# Office hours: how far does a wafer overshoot when the lamps go out?

**Student:** I have a slow ramp, 50 K/s, and lamps whose output dies away with an assumed decay time of 0.3 s. The wafer keeps climbing at its old rate for about one decay time, so it overshoots by 15 K. Done?

**Lecturer:** You have multiplied the ramp rate by the decay time. That assumes the net heating keeps its old value for a whole decay time. Let us build the answer from the energy balance and see what becomes of your estimate.

These are the premises. The wafer has one temperature $T$ throughout, density $\rho$, specific heat $c$ and thickness $h$, all constant. Its heat capacity per unit wafer area is $C=\rho c h$. All fluxes are powers per unit wafer area, summed over both faces. The lamps are switched off at $t=0$, when the wafer is at $T_0$. The absorbed lamp flux is $P$ up to that moment and $Pe^{-t/\tau}$ afterwards. The wafer loses the flux $L$, with $P>L>0$, and for now $L$ is constant after switch-off. The overshoot $\Delta$ is the peak temperature minus $T_0$.

## Problem 1: What the ramp rate tells us

*Find the ramp rate $r$ just before switch-off, and express $P$ through $r$ and $L$.*

**Lecturer:** The stored heat per area changes by absorbed flux minus lost flux:

$$C\frac{dT}{dt}=P-L \quad\Rightarrow\quad r=\frac{P-L}{C},\qquad P=L+Cr .$$

**Student:** So the ramp rate doesn't give me the lamp flux at all, just its excess over the loss.

**Lecturer:** Right. Two wafers with the same $C$ can climb at the same rate while one absorbs far more than the other, provided that it loses more by the same amount. We measure the excess by the ratio

$$\varepsilon=\frac{P-L}{L}=\frac{Cr}{L}.$$

"$P$ slightly above $L$" means that $\varepsilon$ is small compared with 1.

## Problem 2: When does the temperature peak?

*Find the time $t_p$ of the peak after switch-off, and show that it is a maximum.*

**Student:** I would say at $t=\tau$. That's when the lamp has faded.

**Lecturer:** Ask instead when heating and loss balance. After switch-off

$$C\frac{dT}{dt}=Pe^{-t/\tau}-L .$$

The right side is zero when $e^{-t/\tau}=L/P$, so

$$t_p=\tau\ln\frac{P}{L}=\tau\ln(1+\varepsilon).$$

The right side falls steadily with time. It is positive before $t_p$ and negative after it, so the temperature rises up to $t_p$ and falls from then on.

**Student:** Then $\tau$ is the peak time for one special ratio of the fluxes.

**Lecturer:** Yes, for $P/L=e$. Since $\ln(1+\varepsilon)<\varepsilon$ for $\varepsilon>0$, we also have $t_p<\varepsilon\tau$. With a small excess, the lamp flux needs to drop by a small fraction before the wafer stops climbing.

## Problem 3: How high is the peak?

*Find the overshoot $\Delta$, and account for the lamp energy delivered before and after the peak.*

**Student:** Before you integrate, I want to object. The lamp still delivers energy after switch-off, and all of it is absorbed. The total is

$$\int_0^\infty Pe^{-t/\tau}\,dt=P\tau .$$

Shouldn't the overshoot be $P\tau/C$? That would be even more than my first guess.

**Lecturer:** Split that energy at the peak. Before the peak the lamp delivers

$$\int_0^{t_p}Pe^{-t/\tau}\,dt=P\tau\left(1-e^{-t_p/\tau}\right)=P\tau\left(1-\frac{L}{P}\right)=\tau(P-L).$$

The remainder, $P\tau-\tau(P-L)=\tau L$, arrives after the peak. By then the loss exceeds the heating, so this part slows the cooling and raises no peak.

**Student:** And before the peak the wafer is losing heat as well.

**Lecturer:** It loses $Lt_p$ in that time. The difference is stored:

$$C\Delta=\tau(P-L)-L\,t_p .$$

Insert $t_p$ and divide by $C=\rho ch$:

$$\boxed{\Delta=\frac{\tau}{\rho c h}\left[P-L-L\ln\frac{P}{L}\right]}$$

**Student:** Where did my estimate $r\tau$ go?

**Lecturer:** It is the first term. Problem 1 gives $\tau(P-L)/C=r\tau$, so

$$\Delta=r\tau-\frac{L\,t_p}{C}=r\tau\left[1-\frac{\ln(1+\varepsilon)}{\varepsilon}\right].$$

Your $r\tau$ is the temperature rise that the lamp energy before the peak would cause if none of it were lost. The second term subtracts the heat lost before the peak.

**Student:** Is there any case in which I would have been right?

**Lecturer:** Hold $r$ and $\tau$ fixed and let the loss go to zero. Then $\varepsilon\to\infty$, the ratio $\ln(1+\varepsilon)/\varepsilon$ goes to zero, and $\Delta\to r\tau$. Your slow ramp sits at the opposite end.

## Problem 4: What happens when $P$ is slightly above $L$?

*Find the leading form of $\Delta$ for small $\varepsilon$, and enclose $\Delta$ between two simple expressions that hold for every $\varepsilon>0$.*

**Student:** For small $\varepsilon$ I replace $\ln(1+\varepsilon)$ by $\varepsilon$. The bracket becomes zero. So there's no overshoot?

**Lecturer:** You have stopped one order too early. The linear terms cancel, and the answer is in what remains. Write the difference as an integral, so that nothing has to cancel:

$$\varepsilon-\ln(1+\varepsilon)=\int_0^\varepsilon\left(1-\frac{1}{1+s}\right)ds=\int_0^\varepsilon\frac{s}{1+s}\,ds .$$

The integrand is positive for $s>0$, so the overshoot is positive whenever $P>L$. Between $s=0$ and $s=\varepsilon$ the denominator lies between 1 and $1+\varepsilon$. Hence

$$\frac{\varepsilon^2}{2(1+\varepsilon)}<\varepsilon-\ln(1+\varepsilon)<\frac{\varepsilon^2}{2}.$$

Multiply by $\tau L/C$ and use $L\varepsilon=P-L=Cr$ and $L(1+\varepsilon)=P$:

$$\frac{\tau C r^2}{2P}<\Delta<\frac{\tau C r^2}{2L}.$$

The two bounds differ by the factor $P/L=1+\varepsilon$, which tends to 1 as $\varepsilon\to0$. In that limit

$$\Delta\simeq\frac{\tau(P-L)^2}{2\rho c h\,L}=\frac{\varepsilon}{2}\,r\tau .$$

**Student:** So my guess has to be multiplied by half the relative excess. Can I see that without the integral?

**Lecturer:** Look at the heating rate after switch-off. It starts at $r$ and reaches zero at $t_p\simeq\varepsilon\tau$. Over so short a time the exponential is nearly a straight line, so the rate against time encloses a triangle of height $r$ and base $\varepsilon\tau$. Its area is $\varepsilon r\tau/2$.

**Student:** Then at fixed loss, doubling the ramp rate quadruples the overshoot.

**Lecturer:** In the limit, yes. At finite $\varepsilon$ the factor is below four. Doubling $r$ at fixed $L$ doubles $\varepsilon$, and the substitution $s=2u$ gives

$$\int_0^{2\varepsilon}\frac{s}{1+s}\,ds=4\int_0^{\varepsilon}\frac{u}{1+2u}\,du<4\int_0^{\varepsilon}\frac{u}{1+u}\,du .$$

## Problem 5: What if the loss is not constant?

*Let the loss be a smooth function $\Lambda(T)$ that increases with temperature, with $\Lambda(T_0)=L$. Enclose the true overshoot $\Delta_{\text{true}}$ using the constant-loss formula.*

**Student:** This is what bothers me most. A hot wafer radiates as $T^4$. You kept $L$ fixed while the temperature was rising. And since $P-L$ is a small difference, a small change of $L$ could matter a lot.

**Lecturer:** The objection is fair, so we compute bounds. Write $\Delta(\ell)$ for the boxed formula with a constant loss $\ell<P$ in place of $L$, and the same $P$, $\tau$ and $C$. The true equation is

$$C\frac{dT}{dt}=Pe^{-t/\tau}-\Lambda(T).$$

First, there is one peak. The temperature starts upward because $P>L$. While it is above $T_0$ the loss is at least $L$, and the lamp flux eventually drops below $L$, so the rise must end. Wherever $dT/dt=0$, differentiating the equation gives

$$C\frac{d^2T}{dt^2}=-\frac{P}{\tau}e^{-t/\tau}<0 .$$

Every stationary point is therefore a maximum. Two maxima would need a minimum between them, so there is one maximum.

**Student:** And up to that peak the wafer is hotter than $T_0$, so it loses more than $L$.

**Lecturer:** Exactly the step we need. Up to the true peak the heating rate is no larger than in the constant-loss problem. The temperature rise is then no larger either, and the constant-loss rise never exceeds $\Delta(L)$. This gives the upper bound $\Delta_{\text{true}}\le\Delta(L)$.

**Student:** That tells me the formula errs on the high side. It doesn't tell me by how much.

**Lecturer:** Use the upper bound to limit the loss. The temperature never exceeds $T_0+\Delta(L)$, so the loss never exceeds

$$L_+=\Lambda\bigl(T_0+\Delta(L)\bigr).$$

Suppose $L_+<P$. Then at all times after switch-off

$$C\frac{dT}{dt}\ge Pe^{-t/\tau}-L_+ .$$

Integrate from zero to $\tau\ln(P/L_+)$. The right side gives $C\Delta(L_+)$, so the wafer is at least that far above $T_0$ at that time, and its peak cannot be lower. Together,

$$\Delta(L_+)\le\Delta_{\text{true}}\le\Delta(L).$$

**Student:** Does the peak time get the same treatment?

**Lecturer:** At the true peak $Pe^{-t/\tau}$ equals the loss, which lies between $L$ and $L_+$. The true peak time therefore lies between $\tau\ln(P/L_+)$ and $\tau\ln(P/L)$.

## Problem 6: The slow ramp

*A model wafer reaches 1350 K on a ramp of 50 K/s, and the lamps are switched off. The lamp decay time is the assumed 0.3 s. The wafer has an assumed heat capacity per volume $\rho c$ of 2 J/(cm³ K) and an assumed thickness of 0.5 mm. Both faces are assumed to radiate as black bodies, and the chamber is assumed to return none of this radiation. Find the peak time and the overshoot, and check the constant-loss premise.*

**Student:** I'll do this one. The heat capacity per area is $C=\rho c h=$ 0.100 J/(cm² K). Two black faces lose

$$L=2\sigma T_0^4,$$

where $\sigma$ is the Stefan–Boltzmann constant. That comes to 37.7 W/cm².

**Lecturer:** And the lamp flux?

**Student:** From Problem 1, the ramp needs an excess $Cr$ of 5 W/cm², so $P=$ 42.7 W/cm². The relative excess is $\varepsilon=$ 0.133. So $P$ is indeed slightly above $L$.

**Lecturer:** Now the peak.

**Student:** The time is $t_p=\tau\ln(P/L)=$ 37.4 ms. The boxed formula gives

$\Delta=$ 0.915 K.

That is less than a tenth of my 15 K!

**Lecturer:** Follow the heat to see why. Expressed as a temperature change, the lamp energy before the peak is worth your 15 K. The loss in the same time takes away 14.1 K. What is left is the overshoot.

**Student:** And the energy that made me think of $P\tau/C$? That would have been 128 K.

**Lecturer:** Of that, the part worth 113 K arrives after the peak, while the wafer is already cooling.

**Student:** Let me test the simple bounds of Problem 4. They give 0.879 K and 0.996 K, and the result lies between them. Next, the changing loss. At the highest temperature allowed by the upper bound, the radiation is

$$L_+=2\sigma\bigl(T_0+\Delta(L)\bigr)^4,$$

which exceeds $L$ by 0.271 percent. It is still below $P$, so the lower bound applies.

**Lecturer:** What does it give?

**Student:** $\Delta(L_+)=$ 0.878 K. With $T^4$ radiation the true overshoot of the model lies between 0.878 K and 0.915 K, and its peak comes between 36.6 ms and 37.4 ms after switch-off.

**Lecturer:** You were right that the small difference $P-L$ magnifies a change in $L$. The relative drop from the upper to the lower bound is 4.13 percent, larger than the relative change of the loss itself. The bracket is nevertheless narrow enough to settle your original question.

**Student:** One more push. Suppose I double the ramp rate and switch off at the same temperature, so that $L$ is the same.

**Lecturer:** Put both cases through the constant-loss formula:

| Quantity | Slow ramp | Doubled ramp |
|---|---:|---:|
| Ramp rate $r$ (K/s) | 50 | 100 |
| Absorbed flux $P$ (W/cm²) | 42.7 | 47.7 |
| Peak time $t_p$ (ms) | 37.4 | 70.6 |
| Estimate $r\tau$ (K) | 15 | 30 |
| Overshoot $\Delta$ (K) | 0.915 | 3.39 |

The estimate $r\tau$ doubles. The overshoot grows by a factor of 3.71, which is more than double and below the limiting factor of four.

The plot below shows the overshoot against the ramp rate for the same wafer, switched off at 1350 K with a lamp decay time of 0.3 s. The constant-loss result starts along the quadratic small-excess limit and drops below it as the ramp gets faster. Over the whole range shown it stays below the straight line of the estimate $r\tau$.

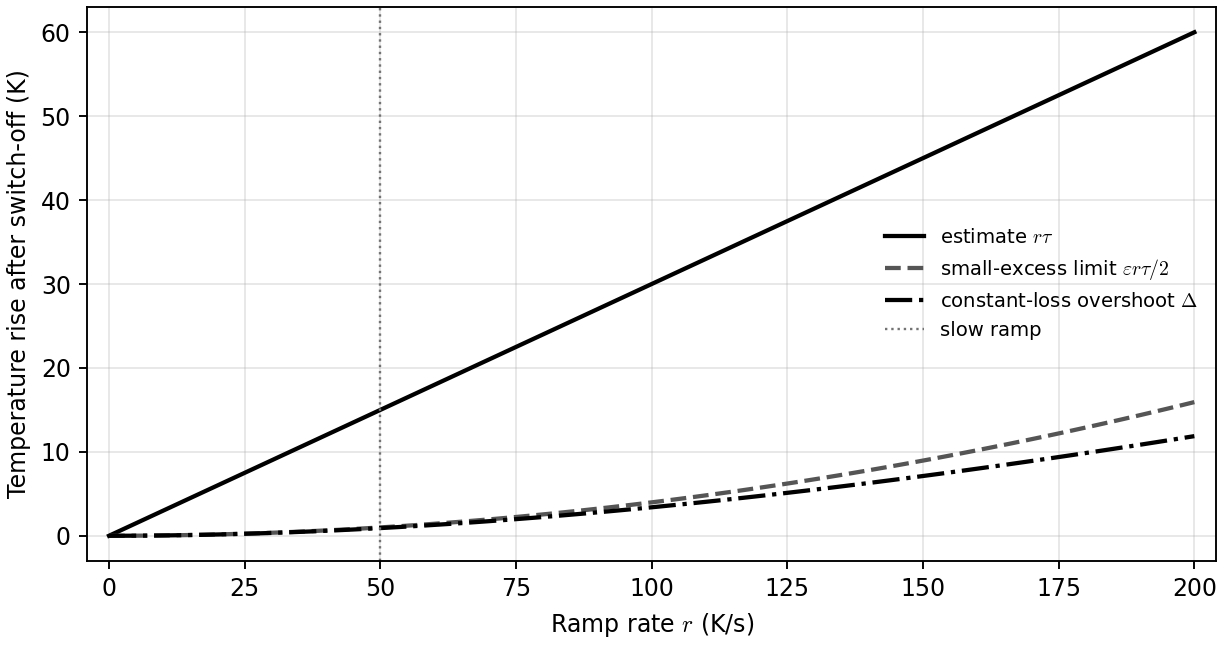

**Student:** So on the slow ramp the wafer barely coasts, because the loss was already almost as large as the heating when I switched off. A small drop in lamp flux reverses the balance.

**Lecturer:** And that gives both small factors in the result. The excess heating rate is small compared with the loss, and the time for which any excess survives is small compared with $\tau$. Their product makes the overshoot quadratic in $P-L$.